# Acid quantum yield from an indicator dye: how the signal responds

**The question.** A resist film on quartz contains a photoacid generator and rhodamine B base as an acid indicator. The film is exposed with a KrF laser, and the rise $\Delta A$ of the dye's absorbance at a probe wavelength is read. One condition is then changed at a time. In which direction and by how much does $\Delta A$ move, and does the quantum yield deduced from it move too?

## The reference case

**Student:** The photons are absorbed at one wavelength, unevenly through the film, and the dye is read at another. How can a single reading give a quantum yield?

**Lecturer:** By counting photons and acid molecules per unit area. Define the yield $\phi$ as the number of acid molecules formed per photon absorbed by the generator. Absorbances are decadic, and concentrations are molar. Our model has five premises.

1. Light of frequency $\nu$ and incident dose $E_0$ (energy per area) falls normally on a uniform, non-scattering film of thickness $d$. A fraction $R$ is reflected at the front, and light that reaches the quartz does not return.
2. The generator is the sole absorber at the exposure wavelength. Its absorbance is $A=\varepsilon_P c_P d$, with molar absorption coefficient $\varepsilon_P$ and concentration $c_P$.
3. The conversion of the generator is low, so we work to first order in the dose.
4. The dye is in excess at every depth and binds strongly. Each acid molecule protonates one dye molecule at the depth where it was formed, and nothing else protonates the dye.
5. At the probe wavelength, protonation raises the dye's molar absorption coefficient by $\Delta\varepsilon$. Nothing else changes the probe transmission, and the probe makes no acid.

Write $s$ for the depth divided by $d$, and set $a=A\ln 10$ and $T=10^{-A}=e^{-a}$. The number of photons entering per unit area is

$$\Phi_0=\frac{E_0(1-R)}{h\nu},$$

where $h$ is the Planck constant. By the Beer–Lambert law, $\Phi_0e^{-as}$ of them reach depth $s$, and a slice $ds$ absorbs $a\Phi_0e^{-as}\,ds$. Multiply by $\phi$, and divide by the slice thickness $d\,ds$ and the Avogadro constant $N_A$. The concentration of acid formed is

$$c_H(s)=\frac{\phi\,a\,\Phi_0}{N_A d}\,e^{-as}.\tag{1}$$

**Student:** That profile is not flat. Doesn't the probe need a correction for it?

**Lecturer:** The absorbances of successive slices add, so the probe measures the integral of the profile, whatever its shape:

$$\Delta A=\Delta\varepsilon\,d\int_0^1c_H\,ds=\frac{\Delta\varepsilon\,\phi\,\Phi_0}{N_A}\,(1-T).\tag{2}$$

Solving for the yield gives, in any coherent set of units,

$$\phi=\frac{N_A h\nu\,\Delta A}{\Delta\varepsilon\,E_0(1-R)\left(1-10^{-A}\right)}.\tag{3}$$

If you insert the numerical values of $\Delta\varepsilon$ in L/(mol cm), $E_0$ in J/cm² and $h\nu$ in J, the litre must be converted to cubic centimetres, and the formula reads

$$\phi=\frac{N_A h\nu\,\Delta A}{10^{3}\,\Delta\varepsilon\,E_0(1-R)\left(1-10^{-A}\right)}.$$

**Student:** Which numbers do we start from?

**Lecturer:** The given conditions are a wavelength $\lambda$ of 248 nm, a dose of 0.5 mJ/cm² and a thickness of 1000 nm. The following are assumed parameters of the model: $R$ = 0.07, $c_P$ = 0.10 mol/L, $\varepsilon_P$ = 2.0 × 10⁴ L/(mol cm), a dye concentration $c_D$ = 0.050 mol/L, and $\Delta\varepsilon$ = 1.0 × 10⁵ L/(mol cm). Every result below therefore belongs to the model and is no datum for rhodamine B or for a real resist.

These values give $A$ = 0.200 and $T$ = 0.631. Of the 5.81 × 10¹⁴ photons entering each square centimetre, 2.14 × 10¹⁴ are absorbed. A made-up reading $\Delta A_0$ = 0.01 corresponds to 6.02 × 10¹³ acid molecules per square centimetre, so $\phi$ = 0.281. The mean acid concentration is 0.00100 mol/L, which is 1 percent of the generator and 2 percent of the dye.

From now on, take this $\phi$ as the model's true yield, and $\Delta A_0$ as the reference signal that Eq. (2) gives with it. For each change we want two numbers. One is the signal ratio $Q=\Delta A/\Delta A_0$. The other is the apparent yield $\phi_{\rm app}$, which Eq. (3) returns from the new signal and the new values of $E_0$, $R$, $\nu$ and $A$.

## First change: a thicker film

**Student:** Twice the thickness holds twice the generator. Shouldn't the signal double?

**Lecturer:** Think of the thick film as two reference films, one on top of the other. The upper one makes as much acid as before. The lower one receives the fraction $T$ of the light and makes $T$ times as much. The signal must rise, but by less than a factor of 2. Equation (2), with $A$ replaced by $2A$, agrees:

$$Q=\frac{1-T^2}{1-T}=1+T.$$

Here $Q$ = 1.63.

**Student:** Suppose I keep the thickness and double the generator concentration instead. No part of the film lies any deeper then. Do I get my factor of 2?

**Lecturer:** You get $1+T$ again, because $c_P$ and $d$ enter Eq. (2) through their product in $A$. The added molecules shade one another as much as the added layer did. The two changes differ in the mean acid concentration, $\Delta A/(\Delta\varepsilon\,d)$. Doubling the loading multiplies it by 1.63, whereas doubling the thickness multiplies it by 0.815.

For a small change of either quantity, differentiate Eq. (2):

$$\frac{\partial\ln\Delta A}{\partial\ln A}=\frac{a}{e^{a}-1}.$$

This tends to 1 for a transparent film and to 0 for an opaque one, which already absorbs all the light that enters. For our film it is 0.787.

**Student:** The signal has gone up. Has the yield?

**Lecturer:** No. The factor $1-10^{-A}$ in Eq. (3) rises in the same ratio as the signal, so $\phi_{\rm app}=\phi$. The derivative also tells you the cost of a wrong $A$: to first order, overstating it by 1 percent lowers the deduced yield by 0.787 percent.

## Second change: the photons that enter

**Student:** Suppose a non-absorbing coating removes the front reflection. Is the fractional gain in signal just $R$?

**Lecturer:** It is somewhat larger, because the recovered fraction $R$ is to be compared with the fraction $1-R$ that entered before. The signal is proportional to $\Phi_0$, so

$$Q=\frac{1}{1-R}.$$

The gain is 7.53 percent for a reflectance of 7 percent. With the new reflectance in Eq. (3), the yield is unchanged.

**Student:** Now put the reflection back and shorten the wavelength to $\lambda'$ = 193 nm at the same dose. Each photon carries more energy. Won't that make more acid?

**Lecturer:** Hold $A$, $R$ and $\phi$ fixed as a premise, so that the photon energy is the one thing changed. The dose is an energy per area, and the same energy in larger portions means fewer photons. The signal must fall. Since $h\nu=hc/\lambda$, with $c$ the speed of light,

$$Q=\frac{\lambda'}{\lambda},$$

which is 0.778. Equation (3) contains $h\nu$ and again returns $\phi$.

**Student:** But you have assumed that the yield stays the same. What if it doesn't?

**Lecturer:** Then $Q$ is multiplied by the ratio of the new yield to the old one, and Eq. (3) returns the new yield. The yield would have to rise by a factor of 1.28 to keep the signal where it was. A smaller signal at the shorter wavelength is therefore compatible with a larger yield.

## Third change: a second absorber

**Student:** I object to premise 2. What if the dye or the polymer also absorbs the exposure light? If it absorbs as strongly as the generator, it takes half the photons. Doesn't the signal halve?

**Lecturer:** Give the second absorber an assumed absorbance $B$ = 0.2, equal to $A$, and write $b=B\ln 10$. Let it be uniform and unchanged by the light, and let it pass no energy to the generator. The generator does get half of the absorbed photons, but the total absorbed has grown.

To estimate the net effect, consider what a generator molecule at depth $s$ sees. Its light is dimmed by the extra factor $e^{-bs}$, which is 1 at the front and $10^{-B}$ at the back. The signal falls by a factor between those two. The value at the midplane, $10^{-B/2}$ = 0.794, is a first estimate.

**Student:** Is that estimate too high or too low?

**Lecturer:** Too low. The ratio $Q$ is the average of $e^{-bs}$ weighted with the original profile $e^{-as}$. The exponential is convex, so by Jensen's inequality $Q\ge e^{-b\langle s\rangle}$, where $\langle s\rangle$ is the mean depth with the same weight. That weight favours the front, so $\langle s\rangle<1/2$ and $Q>10^{-B/2}$. Doing the average gives

$$Q=\frac{\int_0^1e^{-(a+b)s}\,ds}{\int_0^1e^{-as}\,ds}=\frac{A}{A+B}\,\frac{1-10^{-(A+B)}}{1-10^{-A}}.\tag{4}$$

For $B=A$ this is $(1+T)/2$ = 0.815. The signal falls by 18.5 percent. Equation (3) contains no $B$, so it attributes the whole loss to the yield and returns $\phi_{\rm app}=Q\phi$ = 0.229.

**Student:** Can't I repair that by putting the total absorbance $A+B$ into Eq. (3)?

**Lecturer:** That credits the generator with every absorbed photon, and you obtain $\phi A/(A+B)$. For $B=A$ this is 0.141, which is further from the true value than before. Equation (4) shows the correct repair: in the denominator of Eq. (3), make the replacement

$$1-10^{-A}\;\longrightarrow\;\frac{A}{A+B}\left(1-10^{-(A+B)}\right).$$

The new factor is the fraction of the entering light that the film absorbs, multiplied by the generator's share of it.

## Fourth change: a larger dose

**Student:** Go back to a single absorber. I would like a larger signal, so I multiply the dose by $M$ = 20. Equation (2) is linear in the dose. What could go wrong?

**Lecturer:** Premise 3. Assume that each generator molecule that reacts gives one acid molecule. Equation (2) then predicts a mean conversion of 20 percent, and a generator molecule that has reacted cannot react again. To go beyond first order we also need a premise about the photoproducts. Assume that they absorb as the generator did, but make no further acid and pass on no energy. The light profile then stays $e^{-as}$ throughout the exposure.

The loss of generator grows from zero to its final value, so averaged over the exposure it is about half the final conversion. I predict a signal about 10 percent below the linear value.

**Student:** The front converts faster than the back. Can you calculate it with the profile included?

**Lecturer:** The absorption cross-section of a generator molecule is $\sigma=a/(N_Ac_Pd)$. The fraction $m$ of the generator surviving at depth $s$ obeys

$$\frac{\partial m}{\partial\Phi_0}=-\phi\,\sigma\,e^{-as}\,m,$$

with $m=1$ before exposure. With $u=\phi\sigma\Phi_0$, the acid concentration is

$$c_H(s)=c_P\left[1-\exp\left(-u\,e^{-as}\right)\right],$$

and its first-order term in $u$ is Eq. (1). Let $g$ be the signal divided by its linear value at the same dose. Expand the outer exponential and integrate term by term, using $\int_0^1e^{-kas}\,ds=(1-T^k)/(ka)$:

$$g(u)=\frac{a}{u(1-T)}\int_0^1\left[1-\exp\left(-u\,e^{-as}\right)\right]ds=\sum_{k=1}^{\infty}\frac{(-u)^{k-1}}{k\,k!}\,\frac{1-T^k}{1-T}.\tag{5}$$

The series begins $g=1-(1+T)u/4+\dots$ Because $1-e^{-w}<w$ for $w>0$, we have $g<1$ at every positive dose.

At the larger dose $u$ = 0.250, and Eq. (5) gives $g$ = 0.905. The shortfall is 9.51 percent, close to the estimate. The signal ratio is $Q=Mg$ = 18.1, and the apparent yield is $g\phi$ = 0.254.

**Student:** Then the reference dose was not in the linear limit either. And with so much acid, is the dye still in excess?

**Lecturer:** At the reference dose $u$ = 0.0125, and Eq. (5) puts the signal 0.51 percent below the linear value. That is the size of the error from premise 3 in our reference case. As for the dye, the acid is most concentrated at the front, where it reaches $c_P(1-e^{-u})$. At the larger dose this is 0.0221 mol/L, still below the dye concentration.

## Fifth change: more dye, or weaker binding

**Student:** Return to the reference dose and the linear law. The dye makes the signal, so shouldn't twice the dye give more of it?

**Lecturer:** Under premise 4 every acid molecule has already found a dye molecule. The concentration $c_D$ does not appear in Eq. (2), and $Q=1$.

**Student:** That rests on strong binding. What if some protons stay off the dye?

**Lecturer:** Then the signal falls, and adding dye recovers part of it. Let the binding reach equilibrium at each depth, with an assumed association constant $K$ = 100 L/mol. If $y$ is the concentration of protonated dye, the law of mass action for an ideal mixture reads

$$y=K\,(c_H-y)(c_D-y).$$

For an estimate, take the dilute limit $c_H\ll c_D$, in which the free dye concentration is $c_D$. The bound fraction of the acid is then

$$\theta=\frac{Kc_D}{1+Kc_D},$$

or 0.833. Protonation uses up some free dye, so the calculated ratio should lie a little below this.

The mass-action equation is a quadratic in $y$. The root that is smaller than both $c_H$ and $c_D$ is

$$y=\tfrac12\left(S-\sqrt{S^2-4c_Hc_D}\right),\qquad S=c_H+c_D+\frac1K.$$

Insert the profile of Eq. (1) and integrate numerically. The result is $Q=\int_0^1y\,ds\big/\int_0^1c_H\,ds$ = 0.831, and the apparent yield is $Q\phi$ = 0.234. With twice the dye, $Q$ rises to 0.908.

**Student:** So the response to added dye tests premise 4. Can it also give me the true yield when I don't know $K$?

**Lecturer:** Yes, in the dilute limit. There $1/Q=1+1/(Kc_D)$, and doubling the dye halves the second term. Hence

$$\frac{1}{\Delta A_0}=\frac{2}{\Delta A(2c_D)}-\frac{1}{\Delta A(c_D)}.$$

Applied to the two signals just calculated, this extrapolation and Eq. (3) return 1.002 times the true yield.

## Sixth change: a competing base

**Student:** Restore strong binding, but let the film contain a second base that takes protons before the dye does. Isn't that one more constant factor?

**Lecturer:** It is a subtraction. Assume a uniform base concentration $c_Q$ = 4.0 × 10⁻⁴ mol/L. Let each molecule of base take one proton, and let neither of its forms absorb at either wavelength. The dye then receives $c_H-c_Q$ wherever that is positive. The base removes a fixed amount of acid, so the fractional loss should be $c_Q$ divided by the mean acid concentration $\bar c_H$.

The acid is least concentrated at the back, where Eq. (1) gives 7.87 × 10⁻⁴ mol/L. This exceeds $c_Q$, so the base is used up at every depth, and

$$\Delta A=\Delta\varepsilon\,d\int_0^1(c_H-c_Q)\,ds=\Delta A_0-\Delta\varepsilon\,d\,c_Q.$$

Thus $Q=1-q$ with $q=c_Q/\bar c_H$. Here $Q$ = 0.600, and the apparent yield is 0.169.

**Student:** From one reading I couldn't tell that from a generator with a lower yield. What separates them?

**Lecturer:** A second dose. In the linear law, doubling the dose doubles the signal whatever the yield is. With the base present the subtracted amount stays fixed, so the signal grows by the factor $(2-q)/(1-q)$ = 2.67. The subtraction cancels in the difference between the two readings. Put that difference and the difference of the doses into Eq. (3), and you recover $\phi$.

## The responses side by side

**Student:** When does a change in signal carry over into the deduced yield, then?

**Lecturer:** Compare the two ratios for each change, made singly from the reference case.

| Change | Signal ratio $Q$ | $\phi_{\rm app}/\phi$ |
|---|---|---|
| Thickness or generator loading doubled | 1.63 | 1 |
| Front reflection removed | 1.08 | 1 |
| Wavelength 193 nm, with $A$, $R$ and $\phi$ fixed | 0.778 | 1 |
| Strongly binding dye doubled | 1 | 1 |
| Second absorber with $B=A$ | 0.815 | 0.815 |
| Dose multiplied by 20 | 18.1 | 0.905 |
| Finite binding constant | 0.831 | 0.831 |
| Competing base | 0.600 | 0.600 |

The first four changes keep the five premises, so Eq. (3) accounts for whatever the signal does and returns the same yield. Each of the last four breaks a premise. With the second absorber and the larger dose, the generator absorbs fewer photons than Eq. (3) counts. With weak binding and the competing base, the dye reports less acid than was formed. In all four cases the uncorrected Eq. (3) gives a yield below the true one, including the case of the larger dose, in which the signal itself has risen.

The plot below follows $\phi_{\rm app}/\phi$ from the reference dose to 20 times that dose, with one premise broken at a time and with $B$ = 0.2, $K$ = 100 L/mol or $c_Q$ = 4.0 × 10⁻⁴ mol/L held fixed in the respective case. All four curves lie below 1, but they respond differently to the dose. As it rises, the error from the competing base fades as $q/M$, that from the second absorber stays constant, and those from weak binding and from depletion of the generator grow.

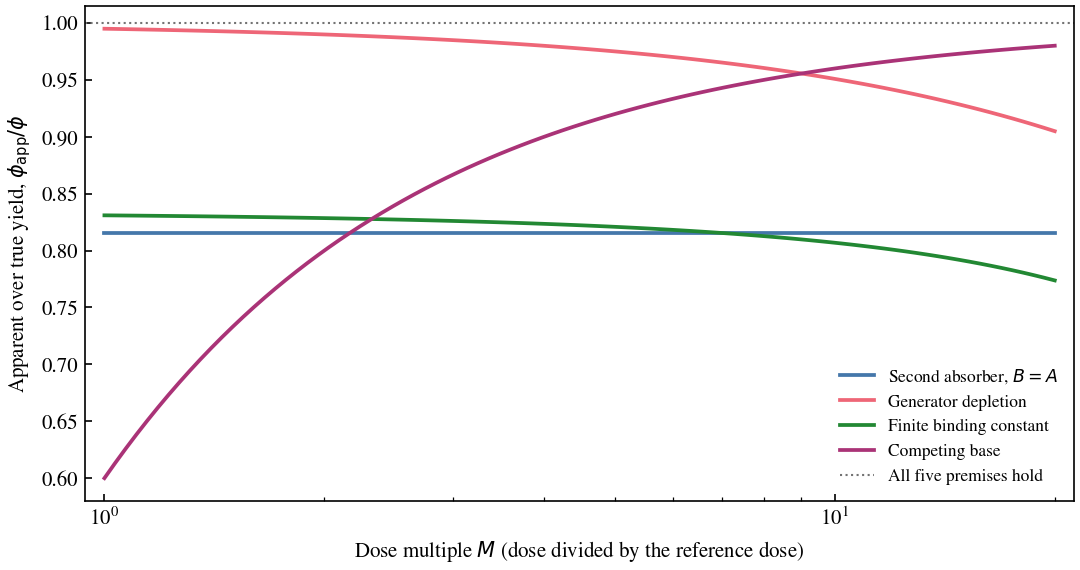

